Dear Marta,

In a laminar channel whose wall consumes a trace gas in first order, the rate constant observed far from the inlet obeys

1/k_obs = 1/k_s + d/(Sh D).

Here k_s is the rate constant of the wall, D the diffusion coefficient, d the hydraulic diameter and Sh the asymptotic Sherwood number. I derive this relation below and show that Sh falls steadily as k_s d/D rises. For a circular tube it falls from 48/11 = 4.364 to 3.657, for parallel plates from 140/17 = 8.235 to 7.541.

1. Premises

The flow is steady, isothermal, laminar and fully developed, with mean velocity u and no slip at the wall. The reactant is dilute, so u and D are constant. It reacts at the wall and nowhere else, and diffusion along the channel is left out. At the inlet z = 0 the concentration is C₀ everywhere. The wall rate per unit of smooth wall area is k_s times the gas concentration C_w at the wall, with the same k_s along the whole channel.

Let a be the tube radius, or half the gap between two wide plates that are both coated. Let x be the distance from the axis or mid-plane divided by a. An index m treats both cases at once: m = 1 for the tube, m = 0 for the plates. The hydraulic diameter, four times the cross-section over the coated perimeter, is

d = 4a/(m+1),

which is 2a for the tube and 4a for the plates. The parabolic velocity profile is

U(x) = ½(m+3) u (1 − x²).

Its mean over the cross-section is u, because (m+1) ∫₀¹ x^m (1 − x²) dx = 2/(m+3).

The balance of convection and transverse diffusion reads

(1)  U ∂C/∂z = (D/a²) x^(−m) ∂/∂x (x^m ∂C/∂x).

Symmetry gives ∂C/∂x = 0 at x = 0. At the wall the diffusive flux equals the reaction rate:

(2)  −∂C/∂x = B C at x = 1, with B = k_s a/D = (m+1) k_s d/(4D).

The cup-mixing concentration is the flow-weighted mean. With w = x^m (1 − x²) and W = ∫₀¹ w dx = 2/[(m+1)(m+3)] it is

C_m = (1/W) ∫₀¹ w C dx.

2. Modes

Insert C = φ(x) exp(−κz) into (1). The result is

(3)  (x^m φ')' + μ w φ = 0, with κ = 2μD/[(m+3) u a²].

The conditions are φ'(0) = 0 and φ'(1) + Bφ(1) = 0, and I scale φ so that φ(0) = 1. Multiply (3) by φ and integrate by parts:

∫₀¹ x^m φ'² dx + B φ(1)² = μ ∫₀¹ w φ² dx.

For B > 0 the left side is positive, so every eigenvalue μ is positive.

Equation (3) has a closed solution. Put s = √μ, t = s x² and φ = exp(−t/2) F(t). Since φ'' + mφ'/x becomes 4s[t φ_tt + ½(m+1) φ_t], equation (3) turns into

t φ_tt + ½(m+1) φ_t + ¼(s − t) φ = 0,

and then, for F, into Kummer's equation

t F'' + (β − t) F' − α F = 0, with α = (m+1−s)/4 and β = (m+1)/2.

The solution with φ(0) = 1 and φ'(0) = 0 is

(4)  φ = exp(−s x²/2) F(α; β; s x²),

where F(α; β; t) is Kummer's confluent hypergeometric function.

3. The lowest eigenvalue

Regard (4) as a function φ(x; μ) for any μ > 0, and ask which B it satisfies:

B(μ) = −φ'(1)/φ(1).

At μ = 0 we have φ = 1 throughout. As μ grows, φ changes continuously. A zero cannot appear inside the channel, because it would first appear as a double zero, and φ = φ' = 0 at one point would make φ vanish identically. It has to enter through the wall. Let μ∞ be the smallest μ at which φ(1) = 0. Such a value exists: at s = m+1 we have α = 0 and φ(1) > 0, while at s = m+5 we have α = −1 and F = 1 − t/β, which is negative at the wall. For 0 < μ < μ∞, φ is thus positive on the whole cross-section.

Next, let ψ = ∂φ/∂μ. Differentiating (3) with respect to μ gives (x^m ψ')' + μwψ = −wφ. Multiply this by φ, multiply (3) by ψ, and subtract:

[x^m (φψ' − ψφ')]' = −w φ².

Integration from 0 to 1 gives φ(1)ψ'(1) − ψ(1)φ'(1) = −N, with N = ∫₀¹ w φ² dx. Therefore

(5)  dB/dμ = N/φ(1)² > 0.

B starts from 0 at μ = 0. Integrating (3) once gives

(6)  −φ'(1) = μM, with M = ∫₀¹ w φ dx.

As μ approaches μ∞, M stays positive while φ(1) goes to zero, so B grows without bound. Each B > 0 thus has exactly one eigenvalue between 0 and μ∞. Since no eigenvalue is zero or negative, this is the lowest one, μ₁, and its φ is positive.

4. Why one exponential remains

For two different eigenvalues, multiply each equation (3) by the other eigenfunction, subtract and integrate. The boundary terms cancel because both functions obey (2), so the eigenfunctions are orthogonal with weight w. By the Sturm–Liouville theorem they form a complete set. Expanding the uniform inlet profile gives the coefficients C₀M_n/N_n, and the cup mean of φ_n is M_n/W. Hence

(7)  C_m/C₀ = Σ P_n exp(−κ_n z), with P_n = M_n²/(W N_n).

No P_n is negative, and at z = 0 they add up to 1. With κ₁ < κ₂ < … it follows that

(8)  P₁ exp(−κ₁z) ≤ C_m/C₀ ≤ P₁ exp(−κ₁z) + (1 − P₁) exp(−κ₂z).

The ratio of the last term to the first falls as exp[−(κ₂ − κ₁)z]. Far downstream the lowest mode remains, with the prefactor P₁. From here on φ, μ, M, N and P belong to this mode.

5. Two resistances in series

The wall flux is J = −(D/a) ∂C/∂x at x = 1. Define k_obs = J/C_m. Equation (6) and the cup mean φ_m = M/W give −φ'(1) = μWφ_m, so

(9)  k_obs = μWD/a = GμD/d, with G = 8/[(m+1)²(m+3)].

G is 1/2 for the tube and 8/3 for the plates. Substituting a = (m+1)d/4 into the κ of (3) yields κ = 4GμD/(u d²) = 4k_obs/(u d). The downstream decay is therefore

(10)  C_m/C₀ → P exp[−4 k_obs z/(u d)].

Now define the Sherwood number through the concentration difference between gas and wall:

J = (Sh D/d)(C_m − C_w).

The same flux is J = k_s C_w and J = k_obs C_m. Writing C_m = (C_m − C_w) + C_w and dividing by J gives

(11)  1/k_obs = 1/k_s + d/(Sh D).

With (9) and the definition of B, this can be solved for Sh in two equivalent forms:

(12)  1/Sh = 1/(Gμ) − (m+1)/(4B) = [φ_m − φ(1)]/(Gμφ_m).

The second form is positive, because integrating (3) from 0 to x shows that φ falls towards the wall.

6. Sh falls monotonically

Differentiate the first form of (12) with respect to B. By (5), dμ/dB = φ(1)²/N. By (6) and the wall condition, φ(1) = μM/B. Then

d(1/Sh)/dB = (m+1)/(4B²) − M²/(G B² N).

Since 4/[G(m+1)] = (m+1)(m+3)/2 = 1/W, this becomes

(13)  d(1/Sh)/dB = [(m+1)/(4B²)] (1 − P), with P = M²/(WN).

The Cauchy–Schwarz inequality, (∫wφ dx)² ≤ ∫w dx · ∫wφ² dx, says that P ≤ 1. Equality would need a constant φ, which the wall condition forbids for B > 0. So 1/Sh rises strictly with B, and Sh falls strictly with k_s d/D. The P that governs this slope is the same one that stands in front of the exponential in (10).

7. The two limits

Slow wall reaction. As B goes to 0, so does μ. Write φ = 1 − μg + O(μ²) with g(0) = 0. Equation (3) then demands (x^m g')' = w, and two integrations give

g = x²/[2(m+1)] − x⁴/[4(m+3)].

The second form of (12) tends to 1/Sh = [g(1) − g_m]/G, where g_m is the cup mean of g.

Tube: g = x²/4 − x⁴/16, so g(1) = 3/16 and g_m = 7/96. The difference is 11/96, and 1/Sh = 2 · 11/96 = 11/48.

Plates: g = x²/2 − x⁴/12, so g(1) = 5/12 and g_m = 13/140. The difference is 34/105, and 1/Sh = (3/8) · 34/105 = 17/140.

Fast wall reaction. As B goes to infinity, μ goes to μ∞ and the term with 1/B in (12) vanishes, so Sh = Gμ∞. By (4), s∞ = √μ∞ is the first root of F(α; β; s) = 0.

Tube: s∞ = 2.7044, hence Sh = s∞²/2 = 3.657.

Plates: s∞ = 1.6816, hence Sh = 8s∞²/3 = 7.541.

A point in between can be had without special functions. At s = m+1, α vanishes and φ = exp[−(m+1)x²/2]. Then B = m+1, which means k_s d/D = 4 in both geometries. Equation (12) gives 1/Sh = 1/2 − 1/4 for the tube and 3/8 − 1/4 for the plates. So Sh is 4 in the tube and 8 between the plates.

Sh, divided by its slow-reaction limit in the same geometry, is plotted here against k_s d/D for the tube and the plates. Both curves fall steadily and level off at fast wall reaction, the tube towards 0.838 and the plates towards 0.916 of the slow-reaction value.

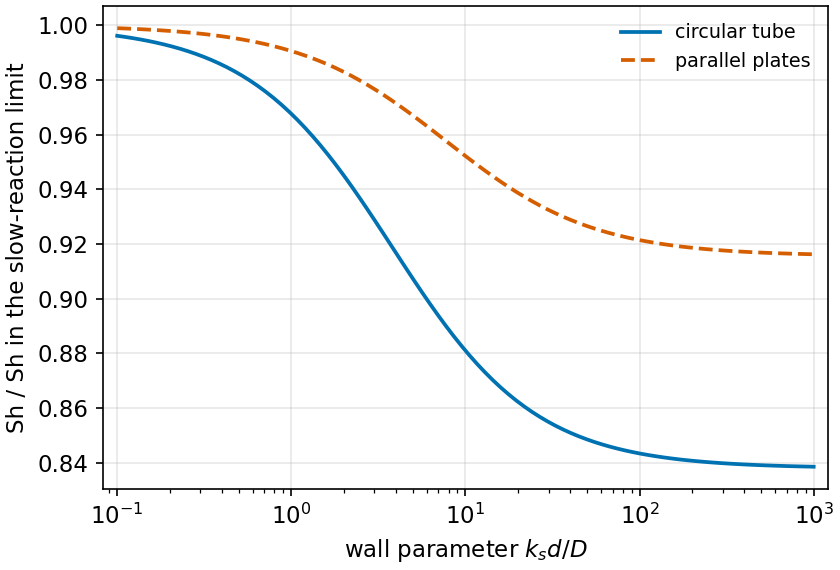

8. From your reading to k_s

You measure k_obs, and Sh depends on the k_s you want. No iteration is needed, because (9) gives s directly:

s = √[k_obs d/(G D)].

Differentiating (4) with the rule F'(α; β; t) = (α/β) F(α+1; β+1; t) and setting x = 1 gives

(14)  B = s [1 − 2(α/β) F(α+1; β+1; s)/F(α; β; s)], and k_s = 4DB/[(m+1)d].

For a positive, finite k_s, s has to lie between 0 and s∞. By (9), k_obs d/D must then be smaller than the fast-reaction value of Sh.

To obtain k_obs, take C_m at two positions z_a < z_b, both far enough downstream for the lowest mode to dominate. The prefactor then cancels:

k_obs = [u d/(4(z_b − z_a))] ln[C_m(z_a)/C_m(z_b)].

9. A washcoated steel microchannel for purge gas

Take a circular washcoated steel microchannel that strips trace oxygen from the nitrogen purge gas of a wafer tool. Its open diameter is d = 0.5 mm, its length L = 20 mm and the mean gas velocity u = 10 m/s. For this model channel I assume a diffusion coefficient D = 1 cm²/s and a first-order wall constant k_s = 0.5 m/s. The results below are those of the model.

The wall parameter is k_s d/D = 2.50, or B = 1.25. The lowest root of φ'(1) + Bφ(1) = 0 is s = 1.761, so μ = 3.102. Equation (9) then gives

k_obs = μD/(2d) = 0.310 m/s,

and (12) gives Sh = 4.086, between the two limits for the tube. In (11) the wall contributes 1/k_s = 2.00 s/m, and the gas contributes d/(Sh D) = 1.22 s/m. Their sum is 1/k_obs = 3.22 s/m.

The exponent 4k_obs L/(u d) is 4.96, and the prefactor is P = 0.974. The oxygen fraction left at the outlet is therefore

C_m/C₀ = 0.00681.

The second eigenvalue is 30.9. By (8), all higher modes together add at most (1 − P) exp(−κ₂L), which is 1.4 × 10⁻²¹ of this value.

If you took k_obs for the wall constant, you would report 0.620 of the true k_s. If you also used the inlet and outlet concentrations alone and left out P, you would find (u d/4L) ln(C₀/C_m) = 0.312 m/s, which lies above k_obs because P is less than 1. Putting k_obs itself into (14) returns k_s = 0.500 m/s.

Yours,
Jonas